\section*{Appendix: Trace bound on the principal permittivities of an anisotropic porous film}

\subsection*{Premises and result}

All permittivities below are relative to the vacuum permittivity $\varepsilon_0$. The film consists of two phases. The dense matrix has the isotropic permittivity $k_m>1$, and the pores are empty, with permittivity 1. The pores fill the volume fraction $p$, with $0<p<1$. The film is modelled as an unbounded medium built from a periodically repeated cell. The cell may hold any number of pores, of any shape, connected or separate. Fields are static, and the response of each phase is linear and lossless.

Let $\chi(\mathbf r)$ equal 1 in the pores and 0 in the matrix, and let $\langle\cdot\rangle$ denote the average over the cell. Then
\begin{equation}
k(\mathbf r)=k_m-(k_m-1)\,\chi(\mathbf r),\qquad \langle\chi\rangle=p .
\label{eq:local}
\end{equation}
The effective permittivity is a symmetric tensor $\mathbf K$ with principal values $k_1,k_2,k_3$. The result to be proved is
\begin{equation}
\sum_{j=1}^{3}\frac{1}{k_m-k_j}\;\le\; S,\qquad
S=\frac{3}{p\,(k_m-1)}-\frac{1-p}{p\,k_m},
\label{eq:bound}
\end{equation}
where every $k_j$ is smaller than $k_m$. Since $1/(k_m-k_j)$ grows as $k_j$ approaches $k_m$, inequality \eqref{eq:bound} is a joint upper limit on the three principal permittivities. It is also shown that aligned ellipsoidal voids, treated by the Maxwell Garnett construction, give equality.

\subsection*{The effective tensor as a minimum}

Impose a mean field $\mathbf E_0$. The local field is $\mathbf E=\mathbf E_0+\nabla\phi$ with a periodic potential $\phi$; the sign of $\phi$ is chosen for convenience. In the absence of free charge, $\nabla\cdot(k\mathbf E)=0$. The effective tensor is defined by
\begin{equation}
\langle k\,\mathbf E\rangle=\mathbf K\,\mathbf E_0 .
\label{eq:Kdef}
\end{equation}
For any periodic $\psi$, integration by parts gives $\langle\nabla\psi\cdot k\mathbf E\rangle=0$, because the boundary terms cancel between opposite faces of the cell and the divergence of $k\mathbf E$ vanishes in the weak sense, across pore walls included. If $\mathbf E'$ is the solution for another mean field $\mathbf E_0'$, it follows that
\begin{equation}
\mathbf E_0'\cdot\mathbf K\mathbf E_0=\langle\mathbf E'\cdot k\,\mathbf E\rangle .
\end{equation}
The right side is unchanged when the two fields are exchanged, so $\mathbf K$ is symmetric and has real principal values along three orthogonal axes.

Now add any periodic $\nabla\psi$ to the solution. The cross term vanishes, and
\begin{equation}
\langle k\,|\mathbf E+\nabla\psi|^2\rangle
=\mathbf E_0\cdot\mathbf K\mathbf E_0+\langle k\,|\nabla\psi|^2\rangle .
\end{equation}
The last term is not negative. Hence, for every periodic trial potential $\phi$ with a square-integrable gradient,
\begin{equation}
\mathbf E_0\cdot\mathbf K\mathbf E_0\le
\langle k\,|\mathbf E_0+\nabla\phi|^2\rangle .
\label{eq:var}
\end{equation}

The choice $\phi=0$ gives $\mathbf E_0\cdot\mathbf K\mathbf E_0\le\langle k\rangle|\mathbf E_0|^2$. Taking $\mathbf E_0$ along each principal axis in turn yields
\begin{equation}
k_j\le k_m-p\,(k_m-1)<k_m .
\label{eq:arith}
\end{equation}
The tensor
\begin{equation}
\mathbf A=k_m\mathbf I-\mathbf K
\end{equation}
is therefore positive definite and can be inverted. Its inverse has the principal values $1/(k_m-k_j)$, which are the terms of the sum in \eqref{eq:bound}.

\subsection*{Comparison with the dense matrix}

A sharper estimate needs a trial potential that responds to the pores. Let $\mathbf t$ be an arbitrary constant real vector. From
\begin{equation}
\left|\sqrt{k_m-1}\;\mathbf E-\frac{\mathbf t}{\sqrt{k_m-1}}\right|^2\ge 0
\end{equation}
one obtains, at every point of a pore,
\begin{equation}
-(k_m-1)|\mathbf E|^2\le-2\,\mathbf t\cdot\mathbf E+\frac{|\mathbf t|^2}{k_m-1}.
\label{eq:point}
\end{equation}
Multiply \eqref{eq:point} by $\chi$, average, and insert the outcome into \eqref{eq:var} with $k$ from \eqref{eq:local} and $\mathbf E=\mathbf E_0+\nabla\phi$. Since $\langle\nabla\phi\rangle=0$,
\begin{equation}
\mathbf E_0\cdot\mathbf K\mathbf E_0\le
k_m|\mathbf E_0|^2-2p\,\mathbf t\cdot\mathbf E_0+\frac{p\,|\mathbf t|^2}{k_m-1}+J[\phi],
\label{eq:comp}
\end{equation}
where the part that depends on the trial potential is
\begin{equation}
J[\phi]=k_m\langle|\nabla\phi|^2\rangle-2\langle\chi\,\mathbf t\cdot\nabla\phi\rangle .
\end{equation}
The varying permittivity has disappeared from the quadratic term, so a suitable $\phi$ can be written down in Fourier components.

\subsection*{The trial potential}

Let $\mathbf q$ run over the reciprocal lattice of the cell, and expand
\begin{equation}
\chi=\sum_{\mathbf q}\chi_{\mathbf q}e^{i\mathbf q\cdot\mathbf r},\qquad
\phi=\sum_{\mathbf q\ne0}\phi_{\mathbf q}e^{i\mathbf q\cdot\mathbf r},\qquad
\chi_{\mathbf 0}=p .
\end{equation}
Parseval's theorem turns $J$ into
\begin{equation}
J[\phi]=\sum_{\mathbf q\ne0}\left\{k_m q^2|\phi_{\mathbf q}|^2
-2\,\mathrm{Re}\left[\chi_{\mathbf q}^{*}\,i(\mathbf q\cdot\mathbf t)\,\phi_{\mathbf q}\right]\right\}.
\end{equation}
Choose
\begin{equation}
\phi_{\mathbf q}=-\,\frac{i(\mathbf q\cdot\mathbf t)}{k_m q^2}\,\chi_{\mathbf q}.
\label{eq:trial}
\end{equation}
Because $\chi$ is real, $\chi_{-\mathbf q}=\chi_{\mathbf q}^*$, and \eqref{eq:trial} gives $\phi_{-\mathbf q}=\phi_{\mathbf q}^*$, so the trial potential is real. Its gradient is square-integrable, since $q^2|\phi_{\mathbf q}|^2\le|\mathbf t|^2|\chi_{\mathbf q}|^2/k_m^2$ and the sum of $|\chi_{\mathbf q}|^2$ is finite. With this choice the first term in the braces equals $(\mathbf q\cdot\mathbf t)^2|\chi_{\mathbf q}|^2/(k_mq^2)$, and the second equals minus twice that amount. Therefore
\begin{equation}
J=-\frac{1}{k_m}\sum_{\mathbf q\ne0}\frac{(\mathbf q\cdot\mathbf t)^2}{q^2}|\chi_{\mathbf q}|^2
=-\frac{p(1-p)}{k_m}\,\mathbf t\cdot\mathbf M\mathbf t ,
\label{eq:J}
\end{equation}
with the dimensionless symmetric tensor
\begin{equation}
\mathbf M=\frac{1}{p(1-p)}\sum_{\mathbf q\ne0}|\chi_{\mathbf q}|^2\,
\frac{\mathbf q\,\mathbf q^{T}}{q^2}.
\label{eq:M}
\end{equation}

The tensor $\mathbf M$ carries the directional information about the pore arrangement that enters this estimate. Its trace does not depend on that arrangement. Each matrix $\mathbf q\mathbf q^T/q^2$ has trace 1, and $\chi^2=\chi$, so Parseval's theorem gives
\begin{equation}
\mathrm{tr}\,\mathbf M=\frac{\langle\chi^2\rangle-\langle\chi\rangle^2}{p(1-p)}
=\frac{p-p^2}{p(1-p)}=1 .
\label{eq:trM}
\end{equation}

\subsection*{From the quadratic form to the trace}

Insert \eqref{eq:J} into \eqref{eq:comp} and rearrange. For all real vectors $\mathbf E_0$ and $\mathbf t$,
\begin{equation}
\mathbf t\cdot\mathbf B\mathbf t\ge
2p\,\mathbf t\cdot\mathbf E_0-\mathbf E_0\cdot\mathbf A\mathbf E_0,\qquad
\mathbf B=\frac{p}{k_m-1}\mathbf I-\frac{p(1-p)}{k_m}\mathbf M .
\label{eq:quad}
\end{equation}
At fixed $\mathbf t$ the right side is largest at $\mathbf E_0=p\,\mathbf A^{-1}\mathbf t$, where it equals $p^2\,\mathbf t\cdot\mathbf A^{-1}\mathbf t$. Division by $p^2$ gives
\begin{equation}
\mathbf t\cdot\mathbf A^{-1}\mathbf t\le
\frac{|\mathbf t|^2}{p(k_m-1)}-\frac{1-p}{p\,k_m}\,\mathbf t\cdot\mathbf M\mathbf t .
\label{eq:tensor}
\end{equation}
Let $\mathbf t$ be the unit vector along principal axis $j$ of $\mathbf K$. Then
\begin{equation}
\frac{1}{k_m-k_j}\le\frac{1}{p(k_m-1)}-\frac{1-p}{p\,k_m}\,M_{jj},
\label{eq:axis}
\end{equation}
where $M_{jj}$ is the diagonal element of $\mathbf M$ along that axis; $\mathbf M$ itself need not be diagonal in this basis. Summation over the three axes, with $M_{11}+M_{22}+M_{33}=1$ from \eqref{eq:trM}, gives \eqref{eq:bound}. This completes the proof for every periodic pore arrangement that satisfies the premises.

\subsection*{Limit on the mean permittivity}

The bound also restricts the mean $\bar k=(k_1+k_2+k_3)/3$. The function $1/(k_m-k)$ is convex for $k<k_m$, so Jensen's inequality and \eqref{eq:bound} give
\begin{equation}
\frac{3}{k_m-\bar k}\le\sum_{j=1}^3\frac{1}{k_m-k_j}\le S .
\end{equation}
Solving for $\bar k$ yields
\begin{equation}
\bar k\le k_{\rm iso},\qquad
k_{\rm iso}=k_m-\frac3S
=k_m-\frac{3p\,k_m(k_m-1)}{3k_m-(1-p)(k_m-1)} .
\label{eq:iso}
\end{equation}
For an isotropic film, $\bar k$ is the permittivity itself, and \eqref{eq:iso} is the Hashin--Shtrikman upper bound. The first inequality is strict when the three principal values are not all equal. An anisotropic film that attains equality in \eqref{eq:bound} therefore has a mean permittivity below $k_{\rm iso}$.

\subsection*{Attainment by a layered film}

A film of alternating flat layers of matrix and void shows that $S$ cannot be replaced by a smaller function of $p$ and $k_m$. Let axis 3 be normal to the layers. For a field in the layer plane, the tangential field is continuous and uniform, so $k_1=k_2=\langle k\rangle$. For a field along axis 3, the normal displacement is continuous and uniform, so $1/k_3=\langle1/k\rangle$. Hence
\begin{equation}
k_1=k_2=k_m-p(k_m-1),\qquad
k_3=\frac{k_m}{1+p(k_m-1)} .
\end{equation}
Subtraction from $k_m$ and inversion give
\begin{equation}
\frac1{k_m-k_1}=\frac1{k_m-k_2}=\frac1{p(k_m-1)},\qquad
\frac1{k_m-k_3}=\frac{1+p(k_m-1)}{p\,k_m(k_m-1)} .
\end{equation}
Since $1+p(k_m-1)=k_m-(1-p)(k_m-1)$, the last expression equals $1/[p(k_m-1)]-(1-p)/(p\,k_m)$. The three terms add up to $S$.

\subsection*{Attainment by aligned ellipsoidal voids}

The Maxwell Garnett construction for aligned voids rests on three premises. First, all voids are ellipsoids with the same semi-axis ratios and with their axes parallel to the directions $1,2,3$. Second, the field in each void is the one it would have alone in an unbounded matrix under a uniform field $\mathbf E_m$. Third, the average field in the matrix is the same $\mathbf E_m$.

By the classical theorem on the uniformly polarised ellipsoid, a polarisation $\mathbf P$ in vacuum produces the uniform interior field $-L_jP_j/\varepsilon_0$ along axis $j$. For semi-axes $a_1,a_2,a_3$ the depolarisation factors are
\begin{equation}
L_j=\frac{a_1a_2a_3}{2}\int_0^\infty\frac{ds}{(s+a_j^2)\,R(s)},\qquad
R(s)=\sqrt{(s+a_1^2)(s+a_2^2)(s+a_3^2)} .
\label{eq:L}
\end{equation}
Because
\begin{equation}
\frac{d}{ds}\frac1{R(s)}=-\frac1{2R(s)}\sum_{j=1}^3\frac1{s+a_j^2},
\end{equation}
the sum of the factors is
\begin{equation}
L_1+L_2+L_3=a_1a_2a_3\left[\frac1{R(0)}-\frac1{R(\infty)}\right]=1 .
\label{eq:sumL}
\end{equation}

Inside a void, write the displacement as $\varepsilon_0[k_m\mathbf E+(1-k_m)\mathbf E]$. The second part acts as a polarisation $\varepsilon_0(1-k_m)\mathbf E$ embedded in a uniform medium of permittivity $k_m$, which divides its field by $k_m$. The interior field $E_{{\rm in},j}$ therefore obeys
\begin{equation}
E_{{\rm in},j}=E_{m,j}+\frac{L_j(k_m-1)}{k_m}E_{{\rm in},j},
\end{equation}
with the solution
\begin{equation}
E_{{\rm in},j}=g_jE_{m,j},\qquad
g_j=\frac{k_m}{k_m-L_j(k_m-1)} .
\label{eq:g}
\end{equation}
Averaging the field and the displacement over both phases gives
\begin{equation}
k_j=\frac{p\,g_j+(1-p)k_m}{p\,g_j+1-p},\qquad
k_m-k_j=\frac{p\,g_j(k_m-1)}{p\,g_j+1-p} .
\end{equation}
Inversion of the second relation, with $1/g_j=1-L_j(k_m-1)/k_m$, leads to
\begin{equation}
\frac1{k_m-k_j}=\frac{p+(1-p)/g_j}{p(k_m-1)}
=\frac1{p(k_m-1)}-\frac{(1-p)L_j}{p\,k_m}.
\label{eq:MG}
\end{equation}
Summation with \eqref{eq:sumL} gives $S$. The principal values assigned by this construction thus satisfy \eqref{eq:bound} with equality for every set of semi-axes. Comparison with \eqref{eq:axis} shows that $L_j$ stands in the place of $M_{jj}$: pore shape redistributes a fixed total among the three axes.

\subsection*{Illustration: SiCOH with flattened pores}

Consider a model SiCOH film with the given matrix permittivity $k_m=2.9$ and the given porosity $p=0.3$. The pores are oblate spheroids with their short axis along the film normal, axis 3. Their ratio of height to in-plane diameter is assumed to be $r=0.5$. The principal values are computed with the Maxwell Garnett construction.

For $a_1=a_2=1$ and $a_3=r<1$, put $s+r^2=u^2$ and $w=\sqrt{1-r^2}$ in \eqref{eq:L}. Partial fractions give
\begin{equation}
L_3=\frac r{w^2}\int_r^\infty\left(\frac1{u^2}-\frac1{u^2+w^2}\right)du
=\frac1{1-r^2}\left[1-\frac{r\arccos r}{\sqrt{1-r^2}}\right].
\end{equation}
By symmetry and \eqref{eq:sumL}, $L_1=L_2=(1-L_3)/2$. Equation \eqref{eq:MG} then yields the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Direction & $L_j$ & $k_j$ & $1/(k_m-k_j)$\\
\hline
In plane, axes 1 and 2 & 0.2364 & 2.261 & 1.564\\
Film normal, axis 3 & 0.5272 & 2.148 & 1.330\\
\hline
\end{tabular}
\end{center}

The in-plane entry counts twice, and the sum over the three axes is 4.459. The right side of \eqref{eq:bound} is $S=4.459$, in agreement with the equality derived above. The mean permittivity is $\bar k=2.2232$, below the isotropic limit $k_{\rm iso}=2.2271$.

The bound turns these values into a statement about other pore arrangements. Let another film have the same $k_m$ and $p$ and the same two in-plane principal values $k_1=k_2$, and let $k_3'$ be its permittivity along the normal. Then
\begin{equation}
\frac1{k_m-k_3'}\le S-\frac2{k_m-k_1}=\frac1{k_m-k_3},
\end{equation}
so $k_3'\le k_3=2.148$. Under the stated premises, no rearrangement of the pores that keeps the porosity and the in-plane permittivity of this model film can raise its permittivity along the normal above that value.

The highest permittivity allowed along the normal falls ever more steeply as the in-plane permittivity rises, and the isotropic limit, the model film and the layered film all lie on this one curve. Plotted is equality in \eqref{eq:bound} for films with $k_1=k_2$, at fixed $k_m=2.9$ and $p=0.3$; the bound excludes the region above the curve.

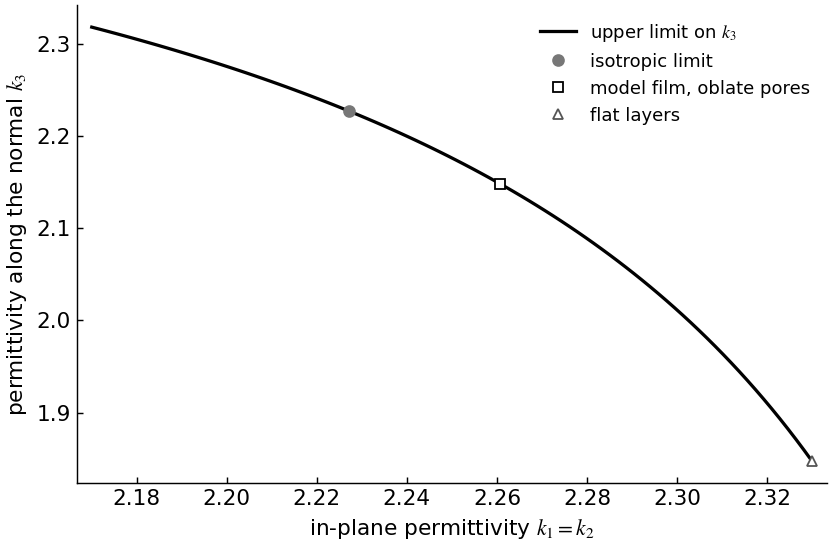

